# How does diffusion through the mouth of a via enter the etch rate at its bottom?

I am etching copper at the bottom of a round via in a polymer film, using ferric chloride solution. The via is 20 µm wide and 30 µm deep, and the solution holds 2000 mol/m³ of Fe(III). The polymer does not react, and the liquid is not stirred.

I can write down diffusion along the hole and a first-order reaction at the copper. But the reactant must also converge on the mouth from the liquid above. I have seen this included by replacing the aspect ratio $A$ (depth over diameter) with $A+\pi/8$:

$$\frac{R}{R_0}\approx\frac{1}{1+\dfrac{kd}{D}\left(A+\dfrac{\pi}{8}\right)} .$$

Where does $\pi/8$ come from, why is the formula approximate, and what does it give for my via?

---

## Answer

The $\pi/8$ is the diffusion resistance of the liquid above a disc held at uniform concentration. The real mouth does not have to be at uniform concentration, which is why the formula is approximate. The formula is an upper bound on the rate, and a matching lower bound replaces $\pi/8$ by $4/(3\pi)$.

### Premises

Let the hole have radius $a$, diameter $d=2a$ and depth $L=Ad$.

1. The liquid is stagnant and fills the hole and the half-space above it. The reactant moves by Fickian diffusion with constant $D$.
2. The concentration $C$ is in the steady state belonging to the present geometry, so $\nabla^2C=0$.
3. The sidewalls and the outer polymer face are inert: no flux crosses them.
4. The floor is flat, fills the cross-section of the hole and consumes reactant at the rate $kC$ per unit area.
5. Far from the mouth, $C\to C_0$.
6. Each mole of reactant consumed removes a volume $V$ of solid.

Let $Q$ be the total consumption in moles per unit time. The etch rate averaged over the floor is $R=VQ/(\pi a^2)$. If the floor saw the full concentration $C_0$, the rate would be $R_0=kVC_0$. With the conductance $G=Q/C_0$,

$$\frac{R}{R_0}=\frac{G}{k\pi a^2}. \tag{1}$$

The task is therefore to find $G$.

### Step 1: the resistance above the mouth

Put the mouth at $z=0$, with the liquid half-space at $z>0$. I need a harmonic function $u$ that equals 1 on the disc $r<a$, has no normal derivative on the plane outside it, and vanishes far away. Take

$$u(r,z)=\frac1\pi\int_{-a}^{a}\frac{ds}{\sqrt{r^2+(z+is)^2}},$$

where the root has a positive real part. The integrand is the harmonic function $1/\sqrt{r^2+z^2}$ with $z$ shifted by a constant, so it is harmonic too, and so is $u$. The contributions of $s$ and $-s$ are complex conjugates, so $u$ is real. The boundary conditions hold:

- **On the disc.** As $z\to0^+$ with $r<a$, the parts with $|s|>r$ become imaginary and odd in $s$, so they cancel. What remains is $\frac1\pi\int_{-r}^{r}ds/\sqrt{r^2-s^2}=1$.
- **On the plane outside.** For $r>a$, the $z$-derivative of the integrand at $z=0$ is $-is/(r^2-s^2)^{3/2}$. It is odd in $s$ and integrates to zero.
- **Far away.** At distance $\rho$ from the centre, the integrand tends to $1/\rho$, so $u\to 2a/(\pi\rho)$.

The far field gives the total flow. Through a large hemisphere of area $2\pi\rho^2$ it is

$$D\cdot2\pi\rho^2\cdot\frac{2a}{\pi\rho^2}=4Da .$$

No flow crosses the inert plane, so the same amount crosses the disc. If the mouth has uniform concentration $C_m$, the liquid above it has $C=C_0-(C_0-C_m)u$, and

$$Q=4Da\,(C_0-C_m). \tag{2}$$

### Step 2: three resistances in series

Now make the one approximation: **let the concentration be uniform over the mouth**. Inside the hole a linear profile from $C_m$ to a uniform floor value $C_f$ satisfies Laplace's equation and the no-flux condition on the sidewall. The same $Q$ passes through all three stages:

$$Q=k\pi a^2C_f=\frac{D\pi a^2}{L}(C_m-C_f)=4Da(C_0-C_m).$$

Each concentration drop is $Q$ divided by a conductance:

$$g_1=k\pi a^2,\qquad g_2=\frac{D\pi a^2}{L},\qquad g_3=4Da .$$

The drops add up to $C_0$, so the series conductance $G_s$ obeys

$$\frac1{G_s}=\frac1{k\pi a^2}+\frac{L}{D\pi a^2}+\frac1{4Da}. \tag{3}$$

Multiply by $k\pi a^2$ and use $L=Ad$ and $a=d/2$. The last term becomes $k\pi a/(4D)=(kd/D)(\pi/8)$. Equation (1) then gives

$$\boxed{\frac{R}{R_0}\approx\frac{1}{1+\kappa\left(A+\dfrac{\pi}{8}\right)},\qquad \kappa=\frac{kd}{D}} \tag{4}$$

The mouth therefore acts like an extra length $\pi d/8$ of hole.

### Step 3: why this is an upper bound

Let $c=C/C_0$ be the solution of the full problem, without the approximation at the mouth. For any continuous trial field $w$ that tends to 1 far away with a remainder of order $1/\rho$, define

$$E[w]=D\int|\nabla w|^2\,dV+k\int_{\rm floor}w^2\,dS .$$

The fields used here have square-integrable gradients at the rim, so the divergence theorem applies. Let $n$ point out of the liquid. The floor condition is then $-D\,\partial_nc=kc$.

Write $w=c+v$, where $v\to0$ far away. The part of $E[w]$ linear in $v$ is

$$2D\int\nabla c\cdot\nabla v\,dV+2k\int_{\rm floor}cv\,dS .$$

By the divergence theorem the first term equals $-2k\int_{\rm floor}cv\,dS$. The distant hemisphere adds nothing, because $v\,\partial_nc$ falls as $\rho^{-3}$ while the area grows as $\rho^2$. The linear part vanishes and the quadratic part is non-negative, so $E[w]\ge E[c]$.

The same theorem gives the value of $E[c]$:

$$D\int|\nabla c|^2dV=-k\int_{\rm floor}c^2dS+G,$$

where $G$ is the inflow through the distant hemisphere, on which $c\to1$. Hence $E[c]=G$, and

$$G\le E[w]. \tag{5}$$

Use the field of Step 2, divided by $C_0$, as the trial. It is continuous across the mouth. Its three drops are $x_i=G_s/g_i$. The floor and the hole contribute $g_1x_1^2$ and $g_2x_2^2$. Above the mouth, the divergence theorem gives $D\int|\nabla u|^2dV=4Da$, so that region contributes $g_3x_3^2$. Therefore

$$E[w]=\sum_i g_i\left(\frac{G_s}{g_i}\right)^2=G_s^2\sum_i\frac1{g_i}=G_s ,$$

and $G\le G_s$. Formula (4) cannot underestimate the rate.

### Step 4: a lower bound

Now vary the flux instead of the concentration. Let $\mathbf j$ be any divergence-free flux that crosses no inert wall, falls as $\rho^{-2}$ far away and delivers a total of 1 to the floor. Define

$$P[\mathbf j]=\frac1D\int|\mathbf j|^2dV+\frac1k\int_{\rm floor}j_n^2\,dS .$$

The flux of the full solution, scaled to unit total, is $\mathbf j_e=-D\nabla c/G$. On the floor its normal component is $kc/G$. Substitution gives $P[\mathbf j_e]=E[c]/G^2=1/G$.

Write $\mathbf j=\mathbf j_e+\boldsymbol\delta$, where $\boldsymbol\delta$ has zero total flow. Half the part of $P$ linear in $\boldsymbol\delta$ is

$$-\frac1G\int\nabla c\cdot\boldsymbol\delta\,dV+\frac1G\int_{\rm floor}c\,\delta_n\,dS .$$

Since $\nabla\cdot\boldsymbol\delta=0$, the first integral equals $\int c\,\delta_n\,dS$ over the boundary. Its floor part cancels the second term. Its far part vanishes because $c\to1$ there and the total flow of $\boldsymbol\delta$ is zero. Hence

$$\frac1G\le P[\mathbf j]. \tag{6}$$

For the trial, send a uniform flux $J=1/(\pi a^2)$ down the hole, and let the mouth draw the same uniform flux from the half-space. The floor and the hole contribute $1/(k\pi a^2)$ and $L/(D\pi a^2)$, as before. The contribution from above the mouth is the mean concentration drop over the disc, multiplied by the unit flow.

To find that mean, note that a point sink of strength $q$ on an inert plane lowers the concentration by $q/(2\pi D\rho)$. The mean drop is therefore

$$\bar\psi=\frac{J}{2\pi D}\,\frac{W(a)}{\pi a^2},\qquad W(a)=\iint\frac{dS\,dS'}{|\mathbf r-\mathbf r'|},$$

with both integrals over the disc. Build the disc up from rings. From a point on the rim of a disc of radius $b$, a chord at angle $\theta$ to the diameter has length $2b\cos\theta$. In polar coordinates about that point,

$$\int\frac{dS}{|\mathbf r-\mathbf r'|}=\int_{-\pi/2}^{\pi/2}2b\cos\theta\,d\theta=4b .$$

Adding a ring of area $2\pi b\,db$ adds its interaction with the disc twice, because the double integral counts each pair in both orders:

$$dW=2\cdot4b\cdot2\pi b\,db,\qquad W(a)=\frac{16\pi a^3}{3}.$$

So $\bar\psi=8Ja/(3\pi D)=\frac{4}{3\pi}\,Jd/D$. This is the drop along a length $4d/(3\pi)$ of hole. Together with Step 3,

$$\frac1{1+\kappa\left(A+\frac4{3\pi}\right)}\le\frac R{R_0}\le\frac1{1+\kappa\left(A+\frac\pi8\right)}. \tag{7}$$

The two end corrections are $\pi/8=$ 0.393 and $4/(3\pi)=$ 0.424. The ratio of the upper bound to the lower bound is

$$1+\frac{\kappa\left(\frac4{3\pi}-\frac\pi8\right)}{1+\kappa\left(A+\frac\pi8\right)} .$$

It grows with $\kappa$ and falls with $A$, so it stays below its limit $32/(3\pi^2)$ for $A=0$, $\kappa\to\infty$. Under the premises, formula (4) overestimates the rate by less than 8.1 % for every depth and every $k$.

### Your via

Take the overall reaction

$$\mathrm{Cu+2\,FeCl_3\to CuCl_2+2\,FeCl_2},$$

with Fe(III) as the first-order reactant. Two moles of Fe(III) remove one mole of metal, so $V=V_m/2$. The model uses these assumed parameters:

- molar volume of the metal, $V_m=$ 7 cm³/mol (assumed)
- diffusion coefficient, $D=$ 500 µm²/s (assumed)
- rate constant, $k=$ 40 µm/s (assumed)

Your dimensions give $A=$ 1.5 and $\kappa=kd/D=$ 1.6. Relative to the floor reaction, the resistances are:

| Stage | Expression | Value |
|---|---|---|
| Floor reaction | $1$ | 1 |
| Diffusion in the hole | $\kappa A$ | 2.40 |
| Diffusion to the mouth | $\kappa\pi/8$ | 0.628 |
| Sum | $R_0/R$ | 4.03 |

The hole is the largest of the three resistances. The results are:

- The purely kinetic rate is $R_0=kVC_0=$ 280 nm/s.
- Formula (4) gives $R/R_0=$ 0.248, so $R=$ 69.5 nm/s.
- Leaving out the mouth would give $R/R_0=$ 0.294.
- The lower bound in (7) is $R/R_0=$ 0.245, so formula (4) overestimates the model's rate by at most 1.3 %.

These rates belong to the model with the assumed $k$, $D$ and $V_m$, at the moment when the copper surface is flat and level with the bottom of the polymer. **For that model via, the etch rate is 69.5 nm/s, or 24.8 % of the purely kinetic rate.**

The curve that leaves out the mouth lies far above the two bounds for a shallow via and approaches them as the via gets deeper. The plot shows $R/R_0$ against the depth $L$, with $d=$ 20 µm, $k=$ 40 µm/s and $D=$ 500 µm²/s held fixed. The two bounds stay close together at every depth, so the choice between $\pi/8$ and $4/(3\pi)$ matters much less than including the mouth at all.

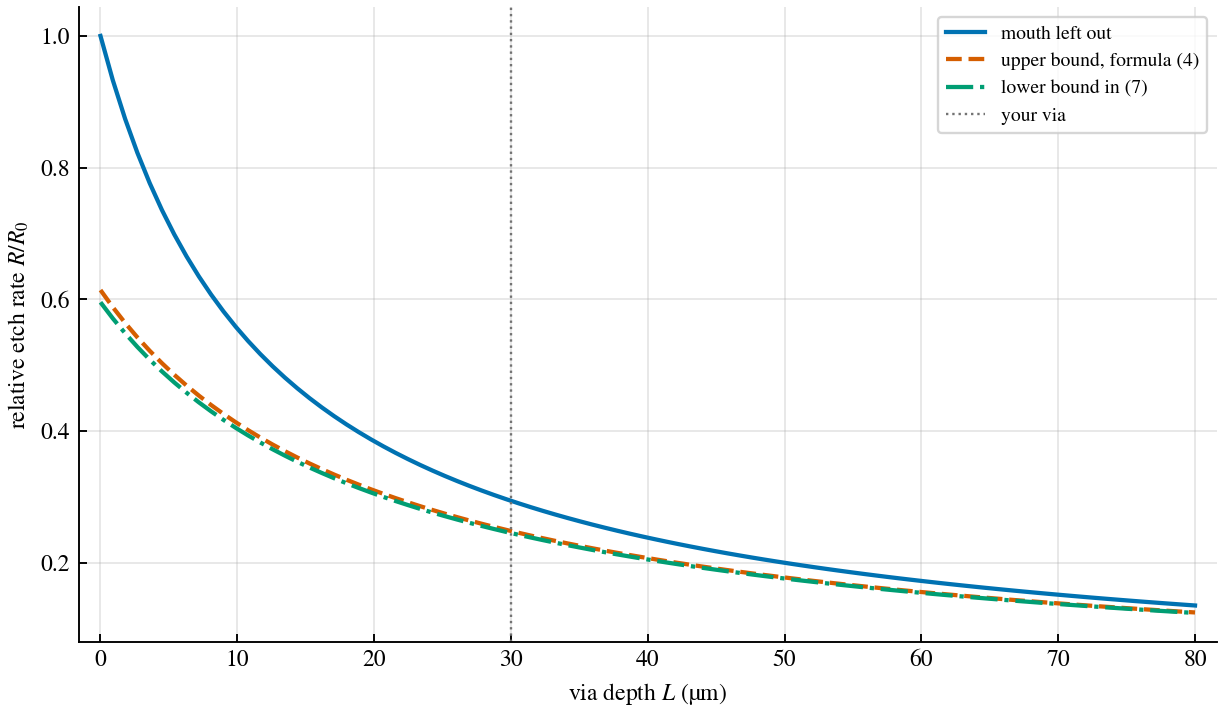

